Reading a hexagonal k-mesh from rounded lengths

Problem

A calculation for a graphite interconnect uses the bulk AB cell, with point group 6/mmm. Its lattice constants are fixed at a = 2.461 Å and c = 6.7076 Å (compiled values: Wikipedia; Lebedeva 2016). The k-mesh, continued periodically through reciprocal space, is

k = (n₁/q) b₁ + (n₂/q) b₂ + (n₃/m) b₃ + s,

with integers n₁, n₂, n₃ and unknown divisions q, m and shift s. The mesh is invariant under 6/mmm.

These data were made for the exercise and rounded to three decimals:

• shortest nonzero in-plane length: k₁ = 0.246 Å⁻¹
• two smallest positive heights |k_z|: z₁ = 0.234 Å⁻¹ and z₂ = 0.468 Å⁻¹

Find q, m and s. Does the mesh contain K and H?

Conventions: aᵢ·bⱼ = 2πδᵢⱼ. The angle between a₁ and a₂ is 2π/3, so that between b₁ and b₂ is π/3. Then |b₁| = |b₂| = B = 4π/(√3 a) and |b₃| = C = 2π/c. The zone corner is K = (b₁ + b₂)/3, and H = K + b₃/2.

Step 1: let symmetry restrict the shift

Define the grid vectors g₁ = b₁/q, g₂ = b₂/q, g₃ = b₃/m, and write s = x g₁ + y g₂ + σ g₃. Each operation T maps the unshifted grid onto itself, so the mesh is invariant exactly when Ts − s is a grid vector for every T.

Rotation by π/3 takes g₁ to g₂ and g₂ to g₂ − g₁. Hence

Ts − s = −(x + y) g₁ + x g₂.

Both coefficients must be integers, so x and y are integers: the in-plane shift is equivalent to zero. The mirror k_z → −k_z gives Ts − s = −2σ g₃, so σ is 0 or 1/2 modulo 1. Both values pass every operation, since each one maps the in-plane grid onto itself and k_z to ±k_z.

Step 2: invert the data

In-plane lengths squared are (n₁² + n₁n₂ + n₂²)B²/q². The smallest positive integer in the bracket is 1, so k₁ = B/q and

q = B/k₁ = 11.98.

The heights are C/m and 2C/m for σ = 0, or C/(2m) and 3C/(2m) for σ = 1/2. In both cases

m = C/(z₂ − z₁) = 4.00.

The ratio r = z₁/(z₂ − z₁) is 1 for σ = 0 and 1/2 for σ = 1/2. The data give r = 1.000.

Step 3: carry the errors through

Rounding moves each reading by at most h = 0.0005 Å⁻¹. Since q falls as k₁ rises, its bounds are B/(k₁ ± h). The difference z₂ − z₁ can be off by 2h, so m has the bounds C/(z₂ − z₁ ± 2h). The derivatives

∂r/∂z₁ = z₂/(z₂ − z₁)², ∂r/∂z₂ = −z₁/(z₂ − z₁)²

have opposite signs, so r is extreme when the two errors are opposite: (z₁ ± h)/(z₂ − z₁ ∓ 2h).

Quantity | Lower bound | Upper bound
q | 11.96 | 12.01
m | 3.99 | 4.02
r | 0.994 | 1.006

Each of the first two intervals holds one integer, and the third excludes 1/2. Therefore q = 12, m = 4 and σ = 0.

The rounding also limits which q can be identified. Divisions q and q + 1 give lengths B/[q(q + 1)] apart. Their rounded readings must differ if this gap exceeds 2h, that is, if q(q + 1) < B/(2h). This holds up to q = 53.

q varies along the horizontal axis at fixed a = 2.461 Å, and the curve, drawn as if q were continuous, gives the gap B/[q(q + 1)] between the lengths for q and q + 1. The gap shrinks as the mesh gets finer and drops below 2h = 0.001 Å⁻¹ just beyond q = 53. At the division found here it is still about 19 times this limit.

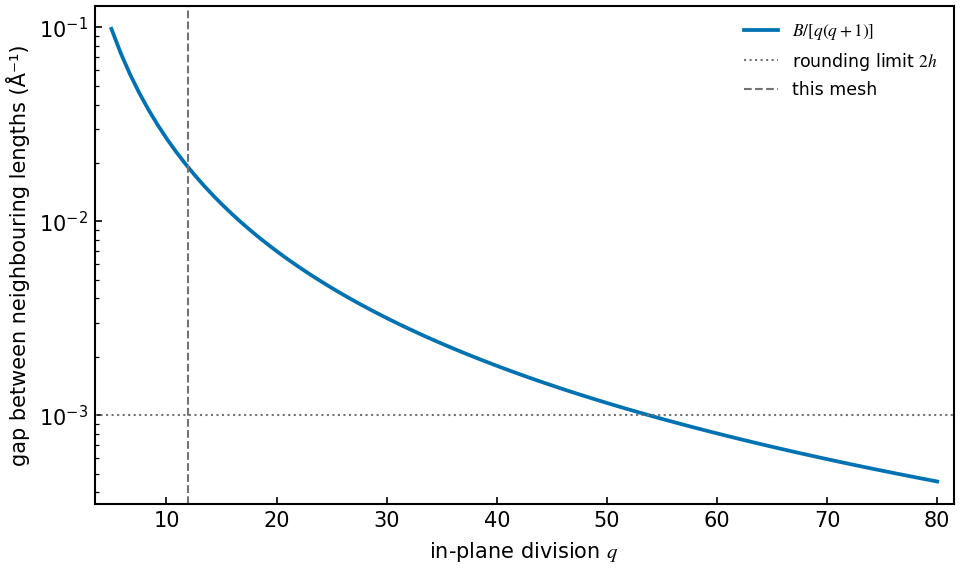

Step 4: locate K and H

K needs n₁/q = n₂/q = 1/3 modulo 1, so 3 must divide q. It also needs k_z = 0, hence σ = 0. With σ = 0, H further needs n₃/m = 1/2 modulo 1, so m must be even. Here q/3 = 4 and m/2 = 2, so the mesh contains both K and H.

Answer: a 12 × 12 × 4 mesh with s equivalent to zero, containing K and H.